Temperature ripple under a periodic array of heated stripes

1. Premises and conventions

The die fills 0 ≤ z ≤ L and is unbounded in x and y. The depth z is measured from the heated face. Stripes of width w run along y and are centred at x = mp, with m any integer and 0 < w < p. The pitch is p.

(P1) The state is steady and the die contains no heat sources. Fourier's law holds: the heat flux is −k∇T, with one constant, isotropic conductivity k.

(P2) A uniform flux q₀ > 0 enters the top face on each stripe, and none crosses it between the stripes. The stripes act as sources and conduct no heat sideways.

(P3) The back face passes heat to a sink at temperature T₀ through a uniform heat transfer coefficient h > 0. An isothermal back face is the limit h → ∞.

(P4) The temperature is independent of y, has period p in x, is continuous, and has a square-integrable gradient over one period.

(P5) The die is thick: L ≫ p/(2π). This premise is first used in Section 5, where the error it introduces is bounded.

Notation:

f = w/p, the fill factor
φ = πw/p, so that 0 < φ < π
u = 2πx/p, the phase along the surface
κₙ = 2πn/p, the wavenumber of harmonic n = 1, 2, …
P′ = q₀w, the power per unit length of one stripe
⟨q⟩ = q₀w/p, the mean flux

Angle brackets denote the average over one period in x. The Clausen function is defined by

Cl₂(y) = Σ sin(ny)/n²,

where Σ runs over n = 1, 2, … unless another index is shown. The terms are bounded by 1/n², so the series converges uniformly. Hence Cl₂ is continuous, odd and 2π-periodic, with Cl₂(0) = Cl₂(π) = 0.

The quantity sought is the centre-line rise above the surface mean,

ΔT = T(0, 0) − ⟨T⟩(0).

2. Boundary-value problem

By (P1) the heat flux has no divergence. With (P2) and (P3),

∂²T/∂x² + ∂²T/∂z² = 0 for 0 < z < L,  (1)

−k ∂T/∂z = q(x) at z = 0,  (2)

−k ∂T/∂z = h(T − T₀) at z = L.  (3)

Within the period |x| ≤ p/2, the power map is q(x) = q₀ for |x| < w/2 and q(x) = 0 elsewhere.

The solution is unique. Let D be the difference of two solutions. It obeys (1), carries no flux at z = 0, and satisfies −k ∂D/∂z = hD at z = L. Multiply (1) for D by kD and integrate by parts over one period. The side terms cancel by periodicity, leaving

k ∬ |∇D|² dx dz + h ∫ D(x, L)² dx = 0.

Neither term is negative, so both vanish. D is therefore constant and zero on the back face, hence zero throughout. It suffices to construct one solution.

3. Fourier series of the power map

The map is even in x, so it has a cosine series:

q(x) = ⟨q⟩ + Σ qₙ cos(κₙx).

Orthogonality of the cosines gives the coefficients. The integral runs over the stripe, from −w/2 to w/2:

qₙ = (2/p) ∫ q₀ cos(κₙx) dx = (4q₀/(pκₙ)) sin(κₙw/2).

Since pκₙ = 2πn and κₙw/2 = nφ,

qₙ = (2q₀/(πn)) sin(nφ).  (4)

The problem is linear, so each term can be treated separately. Write

T(x, z) = ⟨T⟩(z) + θ(x, z), with θ(x, z) = Σ Zₙ(z) cos(κₙx).  (5)

The ripple θ has zero mean at every depth, and ΔT = θ(0, 0).

4. Response of the die

Mean part. Averaging (1) over a period gives d²⟨T⟩/dz² = 0, so ⟨T⟩ is linear in z. Condition (2) fixes the slope at −⟨q⟩/k. Condition (3) fixes the back-face value at T₀ + ⟨q⟩/h. Thus

⟨T⟩(z) = T₀ + ⟨q⟩[1/h + (L − z)/k].  (6)

Harmonic n. Insert (5) into (1)–(3), with primes on Zₙ denoting d/dz:

Zₙ″ = κₙ²Zₙ,  −kZₙ′(0) = qₙ,  −kZₙ′(L) = hZₙ(L).

Define the Biot number of the harmonic, Bₙ = h/(kκₙ). The combination

cosh κₙ(L − z) + Bₙ sinh κₙ(L − z)

solves the differential equation. At z = L it has value 1 and slope −κₙBₙ = −h/k, so it meets the back-face condition. At z = 0 its slope is −κₙ(sinh κₙL + Bₙ cosh κₙL). Scaling it to the top-face condition gives

Zₙ(z) = (qₙ/(kκₙ)) [cosh κₙ(L − z) + Bₙ sinh κₙ(L − z)] / [sinh κₙL + Bₙ cosh κₙL].  (7)

Convergence. The first bracket in (7) is at most (1 + Bₙ) cosh κₙ(L − z), and the second is at least (1 + Bₙ) sinh κₙL. Their ratio is therefore at most 2 exp(−κₙz)/[1 − exp(−2κ₁L)]. For z > 0 the terms of (5) decay exponentially in n, and the series may be differentiated term by term.

The prefactor qₙ/κₙ is bounded by a constant times 1/n², so the series converges uniformly up to z = 0. Harmonic n contributes at most a constant times 1/n³ to ∬ |∇θ|² dx dz, so (P4) is met. Condition (2) holds in the mean-square sense, as does the Fourier series of q(x).

Surface value. At z = 0, equation (7) becomes

Zₙ(0) = qₙGₙ/(kκₙ), with Gₙ = (1 + Bₙ tanh κₙL)/(tanh κₙL + Bₙ).  (8)

From (4),

qₙ/(kκₙ) = (2q₀/(πn)) sin(nφ) · p/(2πnk) = (q₀p/(π²k)) sin(nφ)/n².

One factor 1/n comes from the sharp edges of the stripes and the other from the thermal response 1/(kκₙ). For a die of any thickness the surface ripple is

θ(x, 0) = (q₀p/(π²k)) Σ Gₙ sin(nφ) cos(nu)/n².  (9)

5. The thick die

The thickness and the back-face cooling enter (9) through Gₙ alone. Differentiate (8) with respect to Bₙ:

∂Gₙ/∂Bₙ = (tanh²κₙL − 1)/(tanh κₙL + Bₙ)² < 0.

So Gₙ falls from coth κₙL at Bₙ = 0 to tanh κₙL as Bₙ → ∞. The distances of these limits from 1 are

coth κₙL − 1 = 2/[exp(2κₙL) − 1],

1 − tanh κₙL = 2/[exp(2κₙL) + 1].

The first is the larger. Put a = 2κ₁L = 4πL/p. Bernoulli's inequality gives exp(na) − 1 ≥ n[exp(a) − 1]. Hence, for every h,

|Gₙ − 1| ≤ 2/(n[exp(a) − 1]).

Let E be the magnitude of the change in (9) when every Gₙ is replaced by 1. Use |sin(nφ)| ≤ nφ, |cos(nu)| ≤ 1 and Σ 1/n² = π²/6:

E ≤ (q₀p/(π²k)) · (2φ/[exp(a) − 1]) · π²/6.

With φ = πw/p this is

E ≤ πq₀w/(3k[exp(4πL/p) − 1]).  (10)

The bound holds at every x. Under (P5) it is exponentially small compared with q₀w/k, and from here on Gₙ = 1:

θ(x, 0) = (q₀p/(π²k)) Σ sin(nφ) cos(nu)/n².  (11)

On the centre line u = 0, and the sum is the Clausen series:

ΔT = (q₀p/(π²k)) Cl₂(πw/p).  (12)

This rise contains neither L nor h. Both remain in the mean temperature (6).

At fixed z and L → ∞, equation (7) reduces to Zₙ = (qₙ/(kκₙ)) exp(−κₙz). The slowest harmonic decays over the depth 1/κ₁ = p/(2π). Premise (P5) thus says that the back face lies many decay lengths below the stripes.

6. Integral form of Cl₂

For 0 ≤ ρ < 1, take the real part of the series −ln(1 − ζ) = Σ ζⁿ/n at ζ = ρ exp(it):

Σ ρⁿ cos(nt)/n = −½ ln(1 − 2ρ cos t + ρ²).

This converges uniformly in t. Integrate term by term from 0 to y:

Σ ρⁿ sin(ny)/n² = −½ ∫₀^y ln[(1 − ρ)² + 4ρ sin²(t/2)] dt.

Now let ρ → 1. The left side tends to Cl₂(y), because its terms are bounded by 1/n². For ρ ≥ ½ the argument of the logarithm lies between 2 sin²(t/2) and 4. The logarithms of both bounds are integrable, so dominated convergence applies on the right:

Cl₂(y) = −∫₀^y ln|2 sin(t/2)| dt.  (13)

Except at multiples of 2π, it follows that

dCl₂/dy = −ln|2 sin(y/2)|.  (14)

7. Surface profile and position of the hot spot

Apply 2 sin(nφ) cos(nu) = sin n(φ + u) + sin n(φ − u) to (11):

θ(x, 0) = (q₀p/(2π²k)) [Cl₂(φ + u) + Cl₂(φ − u)].  (15)

Differentiate with (14) and du/dx = 2π/p:

∂θ(x, 0)/∂x = (q₀/(πk)) ln|sin((φ − u)/2)/sin((φ + u)/2)|.  (16)

The sign follows from the identity

sin²((φ + u)/2) − sin²((φ − u)/2) = sin φ sin u.

The right side is positive for 0 < u < π, so the logarithm in (16) is negative there. At the stripe edge, u = φ, the slope has an integrable logarithmic singularity and the temperature stays continuous.

The surface temperature therefore falls monotonically from the centre line to the middle of the gap. By symmetry and periodicity, (12) is the maximum of the surface ripple. It is positive, because the ripple has zero mean and is not constant.

At the stripe edge, x = w/2, equation (15) gives

θ(w/2, 0) = (q₀p/(2π²k)) Cl₂(2φ).  (17)

In the middle of the gap, u = π. Periodicity and oddness give Cl₂(φ + π) = Cl₂(φ − π) = −Cl₂(π − φ), so the minimum is

θ(p/2, 0) = −(q₀p/(π²k)) Cl₂(π − φ).  (18)

The peak-to-valley swing is (12) minus (18):

θ(0, 0) − θ(p/2, 0) = (q₀p/(π²k)) [Cl₂(φ) + Cl₂(π − φ)].  (19)

8. Narrow stripes

For 0 < t < π, split the integrand of (13):

−ln[2 sin(t/2)] = −ln t − ln[sin(t/2)/(t/2)].

The first part integrates from 0 to φ to give φ(1 − ln φ). For the second use Euler's product,

sin(t/2)/(t/2) = Πₙ [1 − (t/(2πn))²].

Take the logarithm and expand each factor in powers of t². All terms have the same sign, so the sums may be interchanged. With Riemann's zeta function ζ(2j) = Σ n^(−2j) and j = 1, 2, …,

−ln[sin(t/2)/(t/2)] = Σⱼ (ζ(2j)/j) (t/(2π))^(2j).

Integrate from 0 to φ and use φ/(2π) = f/2:

Cl₂(φ) = φ[1 − ln φ + r],

r = Σⱼ ζ(2j) (f/2)^(2j)/[j(2j + 1)].  (20)

The first term of r is (π²/6)(f²/4)/3 = π²f²/72. All terms are positive, and the coefficients ζ(2j)/[j(2j + 1)] decrease with j. Comparison with a geometric series of ratio f²/4 gives

π²f²/72 < r < (π²f²/72)/(1 − f²/4).  (21)

Insert (20) into (12). The prefactor becomes q₀pφ/(π²k) = q₀w/(πk), and −ln φ = ln(p/(πw)):

ΔT = (q₀w/(πk)) [1 + ln(p/(πw)) + r].  (22)

For w ≪ p the remainder is of order (w/p)² by (21), and

ΔT ≈ (q₀w/(πk)) [1 + ln(p/(πw))].  (23)

Since r > 0, formula (23) lies below (12), by the amount q₀wr/(πk).

9. Dependence on stripe width

Fixed q₀ and p. By (12), ΔT is proportional to Cl₂(φ). By (14), Cl₂ rises while 2 sin(φ/2) < 1 and falls afterwards, up to φ = π. The maximum lies at φ = π/3, that is at w = p/3, where

ΔT = (Cl₂(π/3)/π²) q₀p/k = 0.103 q₀p/k.

As w → p the heating becomes uniform, and ΔT vanishes with Cl₂(π) = 0.

The rise climbs steeply for narrow stripes, passes through a broad maximum at w = p/3 and returns to zero at w = p, as the plot of ΔT in units of q₀p/k against the fill factor shows for fixed q₀ and p. The narrow-stripe formula (23) follows (12) closely from below and is low by only 1.6 % at the maximum. For wider stripes it falls away, and it turns negative before the stripes merge.

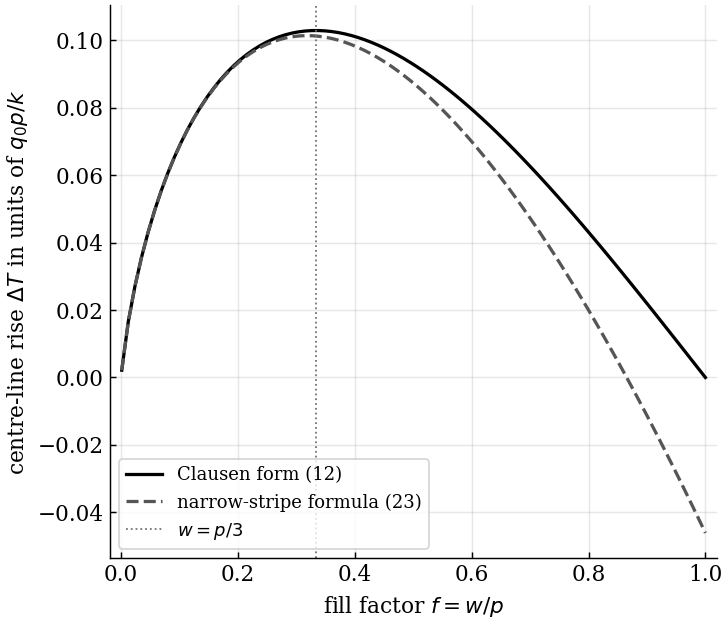

Fixed P′ and p. Substituting q₀ = P′/w in (12) gives

ΔT = (P′/(πk)) Cl₂(φ)/φ.

By (13), Cl₂(φ)/φ is the average of −ln[2 sin(t/2)] over 0 < t < φ. This integrand decreases on 0 < t < π, so its average decreases with φ. Widening the stripes at fixed power thus lowers the peak, while the mean (6) is unchanged. In the range of (23), each halving of the width adds (P′/(πk)) ln 2 to the peak.

Adding (6) at z = 0 to (12) gives the hottest surface temperature under (P1)–(P5):

T(0, 0) = T₀ + (P′/p)(L/k + 1/h) + (P′/(πk)) Cl₂(φ)/φ.  (24)

10. Illustration: metal heater lines on sapphire

Parallel metal lines of width w = 10 µm and pitch p = 200 µm lie on a sapphire chip of thickness L = 400 µm. Each dissipates P′ = 50 W/m. The sink is at T₀ = 300 K.

For the conductivity take k = 30 W/(m K), a compiled value for the lattice conductivity of corundum at 300 K (Toher 2017). The model assumes that this value is isotropic and independent of temperature, that the array is unbounded, and that each line delivers its power uniformly as in (P2). The back-face coefficient is an assumed h = 10⁵ W/(m² K). The temperatures below are those of this model, at the sapphire surface.

Fluxes and phase:

q₀ = P′/w = 500 W/cm²
⟨q⟩ = P′/p = 25 W/cm²
φ = πw/p = 0.157

Thickness condition. The decay length is p/(2π) = 31.8 µm, and L is 12.6 times this. By (10), the thick-die form changes the surface ripple by at most 2.1 × 10⁻¹¹ K.

Centre-line rise. The temperature scale is q₀p/(π²k) = 3.377 K, and (13) gives Cl₂(φ) = 0.4479. By (12),

ΔT = 1.5127 K.

The narrow-stripe formula (23) has q₀w/(πk) = 0.5305 K and a bracket of 2.851. It gives 1.5125 K, which is low by 0.012 %.

Profile. By (17), the stripe edge lies 1.15 K above the surface mean. By (18), the middle of the gap lies 0.367 K below it. The swing (19) is 1.88 K.

Peak temperature. In (6), conduction through the chip contributes ⟨q⟩L/k = 3.33 K and the back face contributes ⟨q⟩/h = 2.50 K. The surface mean is therefore 305.83 K. By (24), the centre line of each heater is at 307.35 K, and the ripple accounts for 20.6 % of its rise above the sink.